# Interstitial supersaturation at an oxidising silicon interface: comments on the square-root law

**Beside "the interface injects $av$."** Here $v$ is the growth rate of the oxide thickness, and $a$ is the number of silicon self-interstitials released per unit volume of oxide grown. The product $av$ is therefore a flux, in interstitials per area and time. $C$ is the interstitial concentration in the silicon at the interface, $C_*$ its equilibrium value, and $S=C/C_*$ the supersaturation.

**Beside "loss is $b(C^2-C_*^2)$."** Let interstitials be dilute and uncorrelated, and let them vanish at the interface in pairs. The forward rate is then $bC^2$, where $b$ already counts both members of a pair. The reverse process, emission of pairs, does not depend on $C$. At $v=0$ and $C=C_*$ the two must cancel, so emission equals $bC_*^2$.

**Beside "hence the square root."** In a steady state with no other loss, $av=b(C^2-C_*^2)$. Division by $bC_*^2$ gives

$$S=\sqrt{1+g},\qquad g=\frac{av}{bC_*^2}.$$

Both limits follow from $(S-1)(S+1)=g$. As $g\to0$, $S+1\to2$ and the excess is $S-1\to g/2$, linear in $v$. As $g\to\infty$, $S/\sqrt g=\sqrt{1+1/g}\to1$, so $S$ varies as $v^{1/2}$.

**Beside "leakage into the bulk."** Let a sink plane at depth $L$ hold the concentration at $C_*$, with no sinks in between and with $L$ constant. Steady diffusion with diffusivity $D$ then has a linear profile and carries away the flux $k(C-C_*)$, where $k=D/L$. The balance becomes

$$av=b(C^2-C_*^2)+k(C-C_*).$$

Its second dimensionless parameter is $\lambda=k/(bC_*)$.

## A wrong attempt

**WRONG, from here to the end of this section.** Near equilibrium $C^2-C_*^2\approx2C_*(C-C_*)$. The leakage can therefore be written as

$$k(C-C_*)=\frac{k}{2C_*}\,(C^2-C_*^2).$$

It has the same form as the pairwise loss and merely raises $b$ to $b+k/(2C_*)$. The square root survives at every oxidation rate:

$$S_{\text{w}}=\sqrt{1+\frac{g}{1+\lambda/2}}\qquad\text{(wrong)}.$$

Strong injection thus gives $S\propto v^{1/2}$ as soon as $S\gg1$, whatever the leakage.

## What gives it away

**Put the answer back into the balance.** In units of $bC_*^2$, the loss at $S_{\text{w}}$ is $S_{\text{w}}^2-1+\lambda(S_{\text{w}}-1)$, while the wrong formula says $g=(1+\lambda/2)(S_{\text{w}}^2-1)$. Subtracting,

$$\text{loss}-g=\lambda(S_{\text{w}}-1)-\frac{\lambda}{2}(S_{\text{w}}^2-1)=-\frac{\lambda}{2}(S_{\text{w}}-1)^2 .$$

For $\lambda>0$ and $g>0$ this is negative: some injected interstitials go nowhere. Since the loss rises with $S$, the true supersaturation must be larger than $S_{\text{w}}$.

**The faulty line** is the one that turns $\approx$ into $=$. The factorisation $C^2-C_*^2=(C-C_*)(C+C_*)$ shows that the replacement multiplies the leakage by $(C+C_*)/(2C_*)=(S+1)/2$. This factor is 1 at equilibrium and grows with $S$. The attempt carries a slope found at $S=1$ into strong injection.

## The mended derivation

**Keep the two powers apart.** The balance divided by $bC_*^2$ is

$$g=S^2-1+\lambda(S-1)=(S-1)(S+1+\lambda),$$

or $S^2+\lambda S-(1+\lambda+g)=0$. The product of the roots is negative, so one root is positive:

$$\boxed{S=-\frac{\lambda}{2}+\sqrt{\left(1+\frac{\lambda}{2}\right)^2+g}}$$

Setting $\lambda=0$ restores $\sqrt{1+g}$.

**Read the regimes from $S-1=g/(S+1+\lambda)$.**

- Near equilibrium, $S-1\to g/(2+\lambda)$. The wrong formula has this same slope, so a test at small $g$ does not expose it.
- For $1\ll S\ll\lambda$, $S\approx g/\lambda$. Injection is strong, yet $S$ is linear in $v$.
- For $g\to\infty$ at fixed $\lambda$, $S-\sqrt g\to-\lambda/2$. The exponent one half returns with the coefficient of pairwise loss alone, whereas the wrong formula keeps a spurious factor $1/\sqrt{1+\lambda/2}$.

**Compute the exponent instead of assuming it.** Let $a$, $b$, $k$ and $C_*$ be independent of $v$. Differentiating the balance gives $dg/dS=2S+\lambda$, hence

$$n=\frac{d\ln S}{d\ln v}=\frac{g}{S(2S+\lambda)},\qquad n-\frac12=\frac{\lambda(S-2)-2}{2S(2S+\lambda)}.$$

With leakage, $n$ exceeds one half once $S>2+2/\lambda$, and it returns to one half from above. The wrong formula gives $n_{\text{w}}=\tfrac12(1-1/S_{\text{w}}^2)$, which stays below one half.

## The error in steam at 10 atm and 850 °C

**Inputs.** The following values are assumed for a model silicon interface at this temperature:

- growth rate at 1 atm: 0.02 nm/s
- $a$ = 10¹⁸ $\mathrm{cm^{-3}}$
- $b$ = 5 × 10⁻¹⁵ $\mathrm{cm^4/s}$
- $C_*$ = 10¹¹ $\mathrm{cm^{-3}}$
- $D$ = 10⁻⁶ $\mathrm{cm^2/s}$
- $L$ = 1000 nm

The model also takes $v$ proportional to steam pressure at a given oxide thickness, and the other parameters independent of pressure. At 10 atm this gives $v$ = 0.200 nm/s, $g$ = 400 and $\lambda$ = 20.

| Supersaturation $S$ | 1 atm | 10 atm |
|---|---:|---:|
| wrong formula | 2.15 | 6.11 |
| mended formula | 2.69 | 12.8 |
| leakage omitted, $\sqrt{1+g}$ | 6.40 | 20.0 |

**Size of the slip.** At 10 atm the wrong formula lies 52.3 % below the mended one; at 1 atm the shortfall is 19.9 %. At the higher pressure, the wrong value leaves 65.3 % of the injected flux without a sink.

**The pressure ratio shows the same fault.** Between the two pressures the mended $S$ rises by a factor of 4.77, more than the square root of the pressure ratio, 3.16. The wrong $S$ rises by 2.84, less than that square root. The local exponents at 10 atm are 0.683 for the mended formula and 0.487 for the wrong one.

$g$, the dimensionless injection rate, is varied at fixed $\lambda$ = 20 to show the local exponents of both formulas. The mended exponent rises through one half, passes a maximum and falls back towards one half from above. The wrong exponent only approaches one half from below.

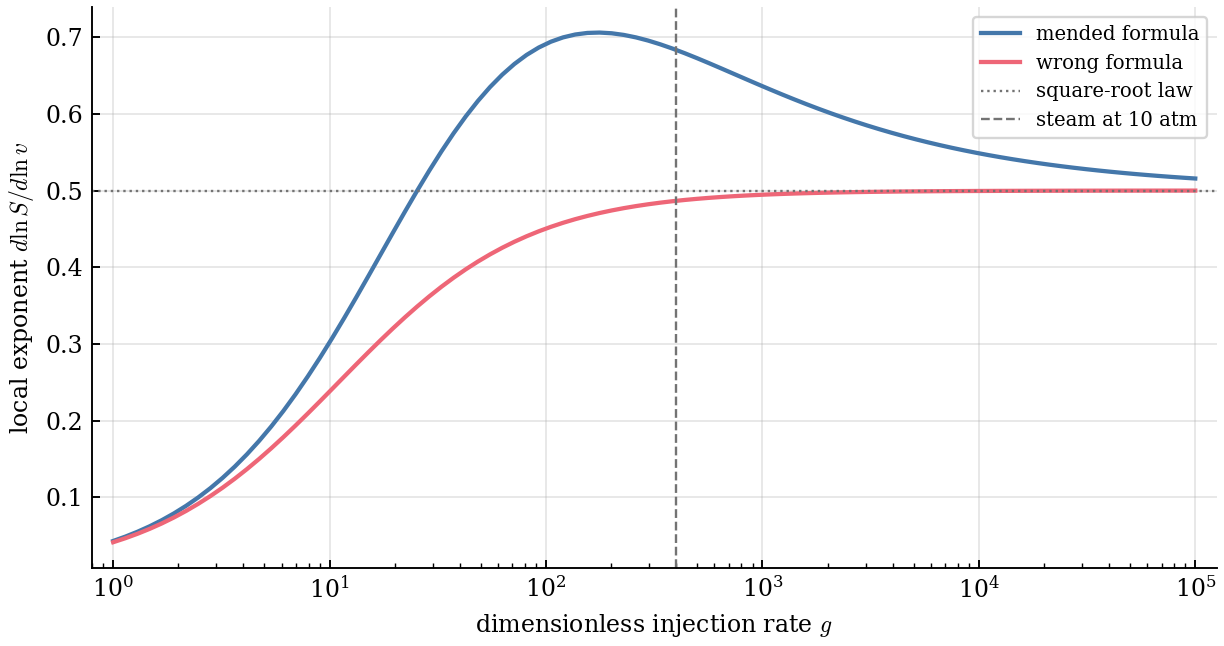

**Leakage cannot be dropped here either.** With these parameters $\sqrt{1+g}$ overstates $S$ at 10 atm by 56.1 %. The plain square-root law requires $k(C-C_*)\ll b(C^2-C_*^2)$, that is, $\lambda\ll S+1$. In this model $\lambda$ is larger than $S+1$ at both pressures.